\section*{Oxidant penetration along a polysilicon grain boundary}

\textbf{Geometry.} A grain boundary is a slab of constant width $w$, occupying $-w/2<x<w/2$. Depth $z$ is counted from its mouth at $z=0$ into the film. Nothing varies along $y$, the direction of the boundary line in the film surface.

\textbf{Transport.} $C$ is the number of dissolved O$_2$ molecules per slab volume and $D_g$ their constant diffusivity in the slab. The flux is $-D_g\nabla C$. The mouth is held at $C_0$.

\textbf{Reaction.} Each side wall consumes $k_sC$ molecules per wall area and time, with $C$ taken at the wall and $k_s$ a constant velocity. The grains themselves carry no oxidant.

\subsection*{Problem 1: Balance over the width}

Let the diffusion be steady. Derive an equation for the width average
\begin{equation}
\bar C(z)=\frac1w\int_{-w/2}^{w/2}C(x,z)\,dx .
\end{equation}
Close it for a concentration that is uniform across the slab.

\textbf{Solution.} In steady state without reaction inside the slab,
\begin{equation}
D_g\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial z^2}\right)=0 .
\label{eq:laplace}
\end{equation}
The flux into each wall equals its consumption:
\begin{equation}
\mp D_g\frac{\partial C}{\partial x}=k_sC\quad\text{at}\quad x=\pm\frac w2 .
\label{eq:wall}
\end{equation}
Integrate \eqref{eq:laplace} over $x$. The first term gives
\begin{equation}
D_g\left[\frac{\partial C}{\partial x}\right]_{-w/2}^{w/2}
=-k_s\left[C(w/2,z)+C(-w/2,z)\right].
\end{equation}
For a profile symmetric in $x$ the two wall values agree, so
\begin{equation}
wD_g\frac{d^2\bar C}{dz^2}=2k_s\,C(w/2,z).
\label{eq:average}
\end{equation}
The factor 2 counts the two walls. If $C$ is uniform across the slab, the wall value equals $\bar C$, and
\begin{equation}
wD_g\frac{d^2C}{dz^2}=2k_s\,C .
\label{eq:ode}
\end{equation}
Here and below, $C(z)$ with one argument is the width average. Problem 5 determines the error of the closure in the decay length far from the mouth of a deep boundary.

\subsection*{Problem 2: The deep boundary}

Solve \eqref{eq:ode} for a boundary that extends to $z\to\infty$, with $C(0)=C_0$ and $C$ bounded. What changes if one wall is inert?

\textbf{Solution.} The trial function $e^{\lambda z}$ gives $wD_g\lambda^2=2k_s$, hence $\lambda=\pm1/l$ with
\begin{equation}
\boxed{\,l=\sqrt{\frac{wD_g}{2k_s}}\,}
\label{eq:length}
\end{equation}
Boundedness removes the growing exponential, and the mouth condition fixes the other amplitude:
\begin{equation}
C(z)=C_0\,e^{-z/l}.
\label{eq:deep}
\end{equation}
The units agree: $wD_g$ is a length cubed per time, $k_s$ a length per time, and their quotient a length squared.

With one inert wall and the same uniform closure, $2k_s$ in \eqref{eq:ode} becomes $k_s$. The penetration length then grows by the factor $\sqrt2$.

\subsection*{Problem 3: Uptake and mean depth}

For the deep boundary, find the number $J$ of molecules consumed per time and per length of boundary line. Find also the mean depth at which they are consumed.

\textbf{Solution.} Both walls together consume $2k_sC(z)\,dz$ per unit length of line between $z$ and $z+dz$. Thus
\begin{equation}
J=\int_0^\infty2k_sC_0e^{-z/l}\,dz=2k_s\,l\,C_0=C_0\sqrt{2k_swD_g}.
\label{eq:uptake}
\end{equation}
The supply through the mouth is
\begin{equation}
-wD_g\left.\frac{dC}{dz}\right|_{0}=\frac{wD_gC_0}{l}=2k_s\,l\,C_0 ,
\end{equation}
where the last step uses $wD_g=2k_sl^2$. Supply and consumption agree.

The boundary therefore takes up as much as two wall strips of depth $l$ exposed to the full concentration $C_0$. The mean depth of consumption is
\begin{equation}
\langle z\rangle=\frac{\int_0^\infty z\,e^{-z/l}\,dz}{\int_0^\infty e^{-z/l}\,dz}=\frac{l^2}{l}=l .
\end{equation}
So $l$ is both the decay length of the concentration and the mean depth of the reaction.

\subsection*{Problem 4: A film of finite thickness}

The boundary now ends at depth $L$ on a layer that passes no oxidant. Find the profile and the uptake, and state when the boundary counts as deep.

\textbf{Solution.} The bottom condition is $dC/dz=0$ at $z=L$. The solution of \eqref{eq:ode} that meets it and the mouth condition is
\begin{equation}
C_L(z)=C_0\,\frac{\cosh[(L-z)/l]}{\cosh(L/l)} .
\label{eq:finite}
\end{equation}
Expanding the numerator with the addition theorem gives
\begin{equation}
C_L(z)-C_0e^{-z/l}=C_0\,e^{-L/l}\,\frac{\sinh(z/l)}{\cosh(L/l)} .
\end{equation}
For $0\le z\le L$ the last fraction lies between 0 and $\tanh(L/l)<1$. Hence
\begin{equation}
0\le C_L(z)-C_0e^{-z/l}<C_0\,e^{-L/l}.
\label{eq:deepbound}
\end{equation}
The boundary is deep when $e^{-L/l}$ is below the error accepted for $C/C_0$.

This is an absolute bound. At the bottom itself the ratio of the two profiles is
\begin{equation}
\frac{C_L(L)}{C_0e^{-L/l}}=\frac{2}{1+e^{-2L/l}},
\end{equation}
which tends to 2 for $L\gg l$: the blocked end doubles a concentration that is itself exponentially small.

The uptake follows from the slope at the mouth:
\begin{equation}
J_L=2k_s\,l\,C_0\tanh(L/l).
\label{eq:finiteuptake}
\end{equation}
For $L\ll l$ it tends to $2k_sLC_0$, the consumption of two fully supplied walls.

How thick must the film be before its uptake hardly depends on the thickness? The plot shows $J_L$ relative to the deep value $2k_s\,l\,C_0$ against $L/l$, with $k_s$, $l$ and $C_0$ held fixed, together with the thin and deep limits. The uptake leaves the thin limit as $L$ approaches $l$, and at $L=2l$ it has already reached a fraction 0.964 of the deep value.

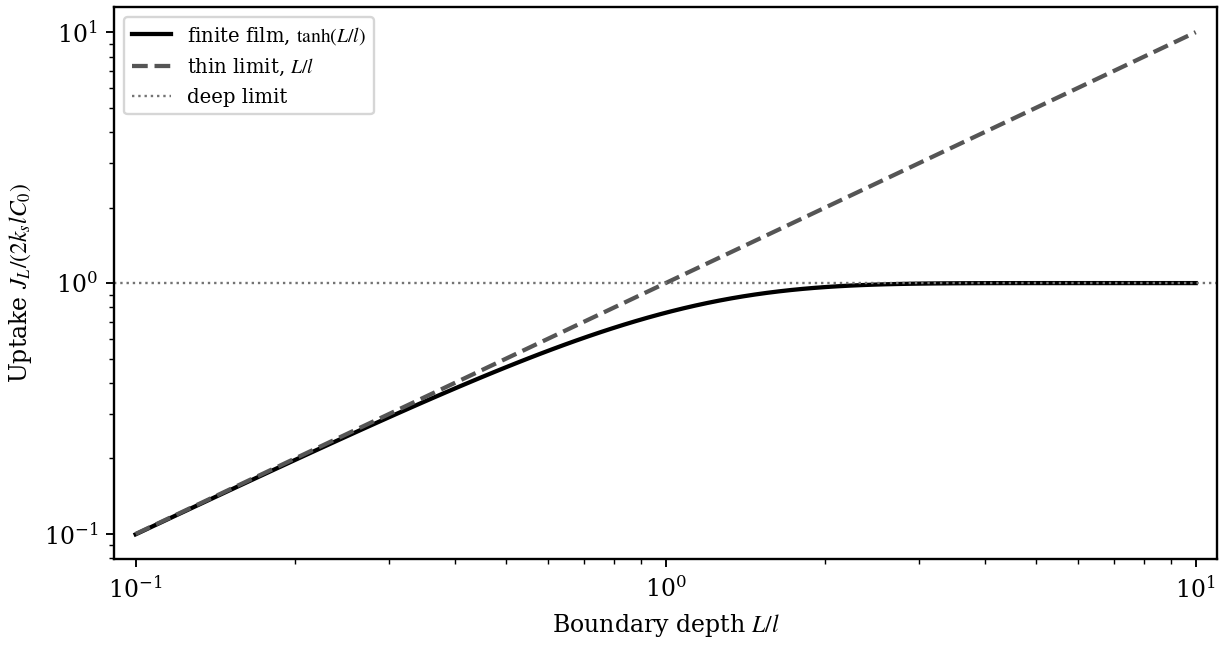

\subsection*{Problem 5: Variation across the slab}

Remove the uniform closure of Problem 1. Find the decay length of the two-dimensional problem \eqref{eq:laplace}, \eqref{eq:wall} far from the mouth of a deep boundary, for a mouth concentration that is positive and symmetric in $x$.

\textbf{Solution.} Symmetric separated solutions that decay with depth are
\begin{equation}
C\propto\cos(qx)\,e^{-qz},\qquad q>0 .
\end{equation}
With $u=qw/2$, condition \eqref{eq:wall} becomes
\begin{equation}
u\tan u=b,\qquad b=\frac{k_sw}{2D_g} .
\label{eq:root}
\end{equation}
On $0<u<\pi/2$ the left side rises from 0 to infinity, so there is one root there. All further positive roots exceed $\pi$ and belong to faster decay. The lowest mode is positive across the slab, and the modes are orthogonal there by Sturm--Liouville theory. A positive mouth concentration thus gives the lowest mode a nonzero amplitude, and this mode sets the decay far from the mouth:
\begin{equation}
l_{2}=\frac1q=\frac{w}{2u}.
\end{equation}
Equation \eqref{eq:length} can be written $l=w/(2\sqrt b)$. Therefore
\begin{equation}
\frac{l_2}{l}=\frac{\sqrt b}{u}=\sqrt{\frac{\tan u}{u}} .
\end{equation}
Since $\tan u>u$ on this interval, $l_2>l$: the walls see less than the average concentration and consume more slowly. For small $b$, $\tan u/u=1+u^2/3+O(u^4)$ and $u^2=b+O(b^2)$, so
\begin{equation}
\frac{l_2}{l}=1+\frac b6+O(b^2).
\label{eq:correction}
\end{equation}
The uniform closure is thus the leading order in $b$, the ratio of wall velocity $k_s$ to the diffusion velocity $2D_g/w$.

\subsection*{Problem 6: The time window}

At $t=0$ the slab is empty and its mouth is set to $C_0$. (a) How fast does the profile approach the steady one? (b) How long do the walls stay nearly in place, if $N_{\rm ox}$ molecules are taken up per volume of oxide grown on them?

\textbf{Solution.} (a) With the uniform closure and fixed walls,
\begin{equation}
\frac{\partial C}{\partial t}=D_g\frac{\partial^2C}{\partial z^2}-\frac C\tau,\qquad \tau=\frac{w}{2k_s}.
\end{equation}
Let $v=C_L-C$ be the distance from the steady profile \eqref{eq:finite}, and write $v=e^{-t/\tau}y$. The loss term cancels:
\begin{equation}
\frac{\partial y}{\partial t}=D_g\frac{\partial^2y}{\partial z^2}.
\end{equation}
Here $y=0$ at the mouth, $\partial y/\partial z=0$ at the bottom, and initially $y=C_L$, which lies between 0 and $C_0$. By the maximum principle for the diffusion equation, $y$ stays in that range. Hence
\begin{equation}
0\le C_L-C\le C_0\,e^{-t/\tau}.
\label{eq:settle}
\end{equation}
The deviation is below a fraction $\varepsilon$ of $C_0$ after $t=\tau\ln(1/\varepsilon)$ at the latest.

(b) Oxide on one wall thickens at the rate $k_sC/N_{\rm ox}\le k_sC_0/N_{\rm ox}$. The two layers together, divided by the slab width, amount to at most
\begin{equation}
f(t)=\frac{2k_sC_0t}{N_{\rm ox}w}=\frac{t}{t_w},\qquad t_w=\tau\,\frac{N_{\rm ox}}{C_0}.
\label{eq:wallgrowth}
\end{equation}
The fixed-wall description is used for $f\ll1$. A dilute oxidant, $C_0\ll N_{\rm ox}$, separates the two times: the profile settles within a few $\tau$, while the walls need a time of order $t_w$ to change the slab.

\subsection*{Problem 7: Temperature dependence}

Let $w$ be fixed, and let $D_g$ and $k_s$ follow Arrhenius laws with activation energies $E_D$ and $E_k$. How does $l$ change between temperatures $T_1$ and $T_2$?

\textbf{Solution.} From \eqref{eq:length}, $l\propto(D_g/k_s)^{1/2}$. Inserting both laws,
\begin{equation}
\frac{l(T_2)}{l(T_1)}=\exp\left[-\frac{E_D-E_k}{2k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].
\label{eq:temperature}
\end{equation}
The activation energy of $l$ is half the difference, $(E_D-E_k)/2$. For $E_k>E_D$ it is negative, and heating shortens the penetration: the walls speed up more than the diffusion that supplies them.

\subsection*{Problem 8: Columnar polysilicon in dry oxygen at 900 $^\circ$C}

A model film of columnar polysilicon has thickness $L=$ 200 nm and rests on a layer that passes no oxidant. Its grains are square columns of edge $d=$ 100 nm, with boundaries running straight from top to bottom. It is exposed to dry oxygen at 900 $^\circ$C for 5 s.

The following parameters are assumed:
\begin{center}
\begin{tabular}{lll}
Quantity & Assumed value & Unit\\ \hline
$w$ & 1 & nm\\
$D_g$ at 900 $^\circ$C & 10⁻⁸ & cm$^2$/s\\
$k_s$ at 900 $^\circ$C & 2 × 10⁻⁴ & cm/s\\
$C_0$ & 5 × 10¹⁶ & cm$^{-3}$\\
$N_{\rm ox}$ & 2 × 10²² & cm$^{-3}$\\
$E_D$ & 1.2 & eV\\
$E_k$ & 2.0 & eV
\end{tabular}
\end{center}

(a) Find $l$ and check the premises. (b) Tabulate the profile. (c) Compare the uptake of a column's side faces with that of its top face, assumed to be exposed to the same $C_0$ with the same $k_s$. (d) Find $l$ at 950 $^\circ$C.

\textbf{Solution.} (a) Equation \eqref{eq:length} gives
\begin{center}
$l=$ 15.8 nm.
\end{center}
The premises are checked one by one.
\begin{itemize}
\item \emph{Uniform across the slab.} $b=$ 0.00100. By \eqref{eq:correction} the two-dimensional decay length exceeds $l$ by the fraction $b/6=$ 1.67 × 10⁻⁴, to leading order.
\item \emph{Deep.} $L/l=$ 12.6, so the bound \eqref{eq:deepbound} on the error in $C/C_0$ is 3.21 × 10⁻⁶.
\item \emph{Steady.} $\tau=$ 0.250 ms. By \eqref{eq:settle} the deviation is below a fraction 0.001 of $C_0$ after 1.73 ms, which is shorter than the exposure.
\item \emph{Fixed walls.} $t_w=$ 100 s. At the end of the exposure the two wall oxides together amount to at most $f=$ 0.0500 of the slab width.
\end{itemize}

(b) The deep profile \eqref{eq:deep} and the finite-film profile \eqref{eq:finite} give:
\begin{center}
\begin{tabular}{lll}
$z$ (nm) & $e^{-z/l}$ & $C_L/C_0$\\ \hline
10 & 0.531 & 0.531\\
50 & 0.0423 & 0.0423\\
200 & 3.21 × 10⁻⁶ & 6.42 × 10⁻⁶
\end{tabular}
\end{center}
The last row shows the doubling at the blocked bottom found in Problem 4.

(c) Apply the slab profile to all four side faces. Each face is one wall of a slab, so it takes up half of \eqref{eq:finiteuptake} per unit length of edge. The column's side faces take up
\begin{equation}
4d\,k_s\,l\,C_0\tanh(L/l),
\end{equation}
and its top face takes up $d^2k_sC_0$. The ratio is
\begin{equation}
r=\frac{4l}{d}\tanh(L/l).
\end{equation}
Here $r=$ 0.632. Since $k_s$ and $C_0$ cancel except through $l$, the ratio compares areas: four strips of depth $l$ against the top of the column.

(d) Kelvin temperatures follow by adding 273.15 to the Celsius values. Equation \eqref{eq:temperature} gives $l(T_2)/l(T_1)=$ 0.851, so that at 950 $^\circ$C
\begin{center}
$l=$ 13.5 nm.
\end{center}
The length is shorter than at 900 $^\circ$C because the assumed $E_k$ exceeds the assumed $E_D$.

All these numbers belong to the model film with its assumed parameters. The product $wD_g$ and the velocity $k_s$ enter $l$ through their quotient: a fourfold $k_s$ at fixed $wD_g$ halves the penetration length, and a fourfold $D_g$ at fixed $w$ and $k_s$ doubles it.